Resonances of an attractive sheet, a delta well of strength $\lambda$, at the centre of a 7 eV barrier between two metals. One-dimensional model, no bias, barrier mass $m_b=0.4\,m_0$. A level sits where the grey line for $\lambda$ meets the curve $R_L+R_R$, the strength needed to hold a level at that depth for barrier width $L$.

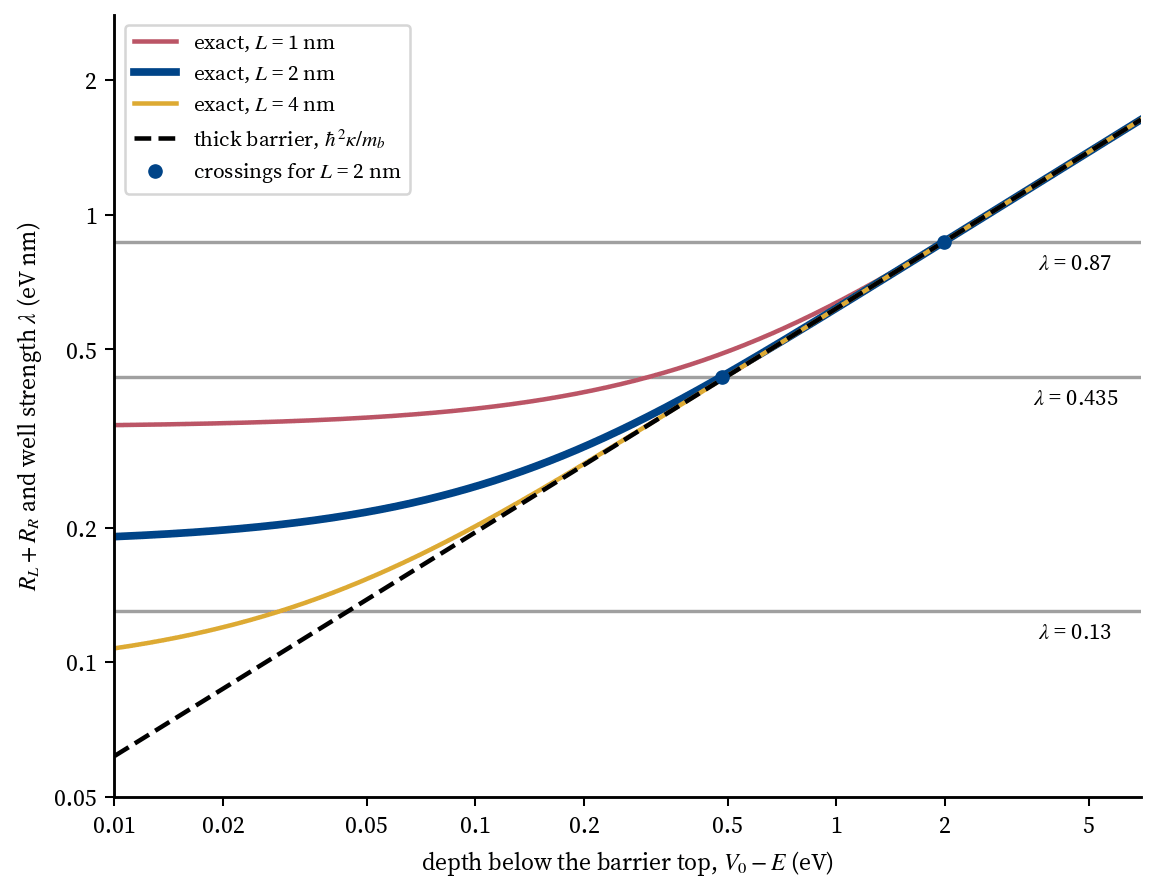

The two blue dots: the upper well is twice as strong as the lower. I read off both depths and divide. The ratio is close to the square of two.

That fits a well in an endless barrier. Its wave falls off as $e^{-\kappa|x|}$, the kink at the sheet requires $\kappa=m_b\lambda/\hbar^2$, and the depth goes as $\kappa^2$:

$$V_0-E=\frac{m_b\lambda^2}{2\hbar^2}.$$

Try it on the lowest grey line, with $\hbar^2/m_0=0.0762$ eV nm²:

$$\frac{0.4\times0.13^2}{2\times0.0762}=0.044\ \text{eV}.$$

The dashed line does cross there. The yellow curve crosses further left, so its level is shallower. The blue one levels out above the grey line and never meets it.

Check the wave's reach. For $\lambda=0.13$ eV nm, $1/\kappa=0.0762/(0.4\times0.13)=1.5$ nm, but in the 2 nm film the metal is only 1 nm from the sheet. So the electrodes matter. But why do they make the level *harder* to hold, when the potential there is lower?

Idea: the electron is fast in the metal, with $k\approx13.6$ nm⁻¹ near the barrier top. Matching $\psi$ and $\psi'/m$ makes the amplitude at the interface only about $1/(0.4\times13.6)=0.18$ nm times the slope. That is almost a node. The open metal acts nearly like a hard wall.

Quick test: just below the barrier top, $\psi$ inside is nearly straight, so draw a tent, zero at both interfaces and peaked at the sheet. For height 1 the slope jumps by $4/L$, which needs

$$\lambda_{\min}\approx\frac{\hbar^2}{2m_b}\,\frac{4}{L}=\frac{0.38\ \text{eV nm}^2}{L}.$$

For 2 nm this gives 0.19 eV nm. Compare the left end of the blue curve: good. For 4 nm it gives 0.095, and yellow is still sliding down towards it. For 1 nm it gives 0.38, and the red curve ends visibly lower. That makes sense too: 0.18 nm is no longer small beside a half-width of 0.5 nm, so the node is a poorer approximation.

So there are two rules: depth $\propto\lambda^2$ while the wave dies out before the metal, and a minimum strength of roughly $1/L$ form when it doesn't.

New case, not drawn: $L=3$ nm, $\lambda=0.30$ eV nm. The minimum is about 0.13, so a level exists. The square law puts it 0.24 eV down. At height 0.30 in the plot, the 3 nm crossing should fall between blue and yellow, so I'd expect slightly less than 0.24.